Inferring fault clustering from an unrepaired logic chip, and what one spare would change

Problem

A logic chip has no spares, so a die passes when it contains no fault. A fault is a defect that makes an unrepaired die fail by itself. Every die of a lot is tested, and a diagnosis finds every fault. The following data were made for this exercise and are rounded as data are:

Dies tested: n = 40000
Faults found in total: 32040, with a rounding error of at most 5 faults
Fraction of dies without a fault: y = 0.4631, with a rounding error of at most 0.00005

(a) Infer the mean fault number L and the clustering shape a.
(b) Derive how sampling and rounding errors carry through to them.
(c) Predict whether the same clustering would help or hurt if the die had one spare.

Model and conventions

Each die draws its own fault expectation λ, independently of the other dies, from a gamma distribution with mean L and shape a. Given λ, its fault number N is Poisson distributed with mean λ. The variance of λ is L²/a, so a large a means weak clustering. The limit a → ∞ at fixed L gives a Poisson distribution with mean L.

Two abbreviations are used throughout: c = 1/a for the clustering strength, and u = cL.

With R spares, each of which repairs one fault and is itself free of faults, a die passes if N ≤ R. "Clustering helps" means that the yield is above the Poisson yield at the same L and the same R.

Step 1: the effect of weak clustering for any R

For a given λ the probability of passing is

Q(λ) = e^(−λ) · (1 + λ + λ²/2! + … + λ^R/R!).

In the first derivative all terms cancel in pairs except the last:

Q′(λ) = −e^(−λ) λ^R / R!

A second differentiation gives

Q″(λ) = e^(−λ) λ^(R−1) (λ − R) / R!

The yield is the average of Q over λ. Expand Q about L. The linear term averages to zero, and the quadratic term gives Q″(L) · L²/(2a). The third central moment of the gamma distribution is 2L³/a² and the fourth is 3L⁴/a² + 6L⁴/a³. The fourth derivative of Q is a polynomial times e^(−λ), hence bounded for λ ≥ 0, so the rest of the expansion is of order 1/a². Therefore

yield − Poisson yield = L^(R+1) e^(−L) (L − R) / (2a R!) + terms of order 1/a².

To first order in 1/a, clustering helps if L > R and hurts if L < R. At L = R the first-order term vanishes. For R = 0 the term is L² e^(−L)/(2a), which is positive for every L > 0.

The reason is the curvature of Q. Where Q is convex, a spread of λ raises the average of Q; where Q is concave, the spread lowers it. For R ≥ 1 the curvature changes sign at λ = R. For R = 0 it is Q″ = e^(−λ), so Q is convex everywhere.

Step 2: the yield at finite a

The gamma average of e^(−sλ) is (1 + scL)^(−1/c). Setting s = 1 gives the probability of no fault:

P₀ = (1 + u)^(−1/c).

Minus the derivative with respect to s, taken at s = 1, is the average of λe^(−λ), which is the probability of exactly one fault:

P₁ = L P₀ / (1 + u).

Step 3: inferring L and a

The mean of N is L, so the faults per die estimate it:

L = 32040 / 40000 = 0.801.

Next set P₀ = y. Since 1/c = L/u, the logarithm of this equation reads

ln(1 + u) / u = −(ln y) / L.

The left side equals the integral of 1/(1 + ut) over t from 0 to 1. It falls steadily from 1 at u → 0 to 0 at u → ∞. There is thus one positive solution whenever e^(−L) < y < 1. Here e^(−L) = 0.4489, which is below y, and the right side is 0.9611. The solution is

u = 0.0821, c = u/L = 0.103, a = 1/c = 9.76.

A hand estimate follows from Step 1 with R = 0. Solving y − e^(−L) = c L² e^(−L)/2 for c gives

c ≈ 2 e^L (y − e^(−L)) / L² = 0.0988.

It differs from the full solution by less than the sampling error found in Step 4.

If the clustering were ignored, the yield alone would give the fault number −ln y = 0.770. This is below the counted value L = 0.801, because ln(1 + u)/u is less than 1 for u > 0.

Step 4: how data errors reach c

Let δL be the error of the faults per die, and δy the error of the fault-free fraction. To first order in these errors, the condition P₀(L, c) = y gives

δy = (∂P₀/∂L) δL + (∂P₀/∂c) δc.

The two derivatives are

∂P₀/∂L = −P₀ / (1 + u)
∂P₀/∂c = S, with S = P₀ L² [ln(1 + u) − u/(1 + u)] / u².

The bracket is zero at u = 0 and has the derivative u/(1 + u)², so S is positive for u > 0. With w = P₀/(1 + u) the error of c becomes

δc = (δy + w δL) / S.

For the data, S = 0.134 and w = 0.428. An excess in either reading raises the inferred c: more good dies, or more faults at the same number of good dies, both call for stronger clustering.

Sampling error

The errors δy and δL come from the same dies and are correlated. For one die let z = 1 if N = 0, and z = 0 otherwise. The product zN is zero for every die. Hence

Var(z) = P₀(1 − P₀)
Var(N) = L + cL² = L(1 + u)
Cov(z, N) = −L P₀.

The variance of N is the average Poisson variance L plus the variance cL² of λ. The combination that enters δc has the variance per die

Var(z + wN) = P₀(1 − P₀) − 2wLP₀ + w²L(1 + u).

Because w(1 + u) = P₀, the last term equals wLP₀. Because wL = P₁, the sum becomes

Var(z + wN) = P₀ (1 − P₀ − P₁).

The bracket is the probability of two or more faults. For n independent dies the standard errors are therefore

σ_c = √[P₀ (1 − P₀ − P₁) / n] / S
σ_L = √[L(1 + u) / n].

The errors of L and c are uncorrelated to this order, since

Cov(z + wN, N) = −LP₀ + wL(1 + u) = 0.

With the inferred values inserted, P₁ = 0.343 and 1 − P₀ − P₁ = 0.194. The results are

L = 0.8010 ± 0.0047
c = 0.103 ± 0.011.

The inferred c lies 9.1 standard errors above zero. The ends of the interval c ± σ_c correspond to a = 8.79 and a = 11.0. This interval is not symmetric about a = 9.76, because a is the reciprocal of c.

Rounding error

Rounding is bounded, so its largest effect is found by adding the magnitudes. The bound on δL is 5 / 40000 = 1.25 × 10⁻⁴. The bound on δc is

(0.00005 + w · 1.25 × 10⁻⁴) / S = 7.7 × 10⁻⁴.

Both bounds are less than a tenth of the corresponding standard error.

How many dies for a sharper value?

At fixed L and c, σ_c falls as 1/√n. Asking for σ_c/c = 0.05 and solving for n gives

n = P₀ (1 − P₀ − P₁) / (0.05 · c S)² = 1.91 × 10⁵ dies.

Step 5: the same clustering with one spare

For R = 0 the clustering helps. The observed yield exceeds the Poisson yield by

y − e^(−L) = 0.0142.

Now let the die have one spare while L and c stay as inferred. It passes with zero or one fault, so its yield is P₀ + P₁ = 0.8059. The Poisson yield for one spare is (1 + L)e^(−L) = 0.8084. The difference is

D = P₀ + P₁ − (1 + L)e^(−L) = −0.00254.

It is negative: the clustering that helps the unrepaired chip hurts the chip with one spare. The first-order formula of Step 1 with R = 1 gives L² e^(−L) (L − 1)/(2a) = −0.00294, which has the same sign because the inferred L is below 1.

The error of D follows from its two derivatives:

∂D/∂L = L e^(−L) − L(1 + c) P₀ / (1 + u)² = 0.0103
∂D/∂c = S [1 + L/(1 + u)] − P₀ L² / (1 + u)² = −0.0211.

Since the errors of L and c are uncorrelated, their contributions add in squares:

σ_D = √[(∂D/∂L)² σ_L² + (∂D/∂c)² σ_c²] = 2.4 × 10⁻⁴.

The prediction is thus D = -0.00254 ± 0.00024.

The sign can also be checked against the error of L. With c held at its inferred value, D has a zero at L = 0.983, slightly below the first-order value L = 1. This zero lies 39 standard errors σ_L above the inferred L.

At which mean fault numbers does clustering of the inferred strength help, and at which does it hurt? The plot shows the yield minus the Poisson yield against L, without a spare and with one spare, with c held at 0.103. Without a spare the difference is positive for every L > 0 shown, while with one spare it is negative below L = 0.983 and positive above, so at the inferred L the two curves lie on opposite sides of zero.

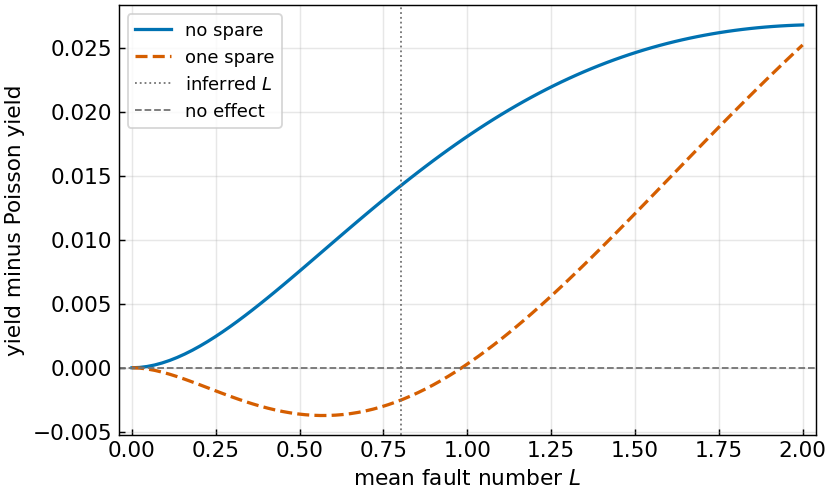

A negative D does not mean that the spare lowers the yield. The spare adds P₁ = 0.343 to the yield with clustering, and L e^(−L) = 0.360 to the Poisson yield. Clustering moves dies out of the one-fault class, which the spare could rescue. This loss is larger than the gain in fault-free dies, and so the sign of the total effect reverses.

Answers

(a) L = 0.801 and a = 9.76, equivalent to c = 0.103.

(b) The standard errors are σ_L = 0.0047 and σ_c = 0.011, uncorrelated to leading order. Rounding adds at most 1.3 × 10⁻⁴ to the error of L and 7.7 × 10⁻⁴ to that of c.

(c) Clustering changes the yield by 0.0142 without a spare and by −0.00254 with one spare, each relative to the Poisson yield at the same L. It helps in the first case and hurts in the second.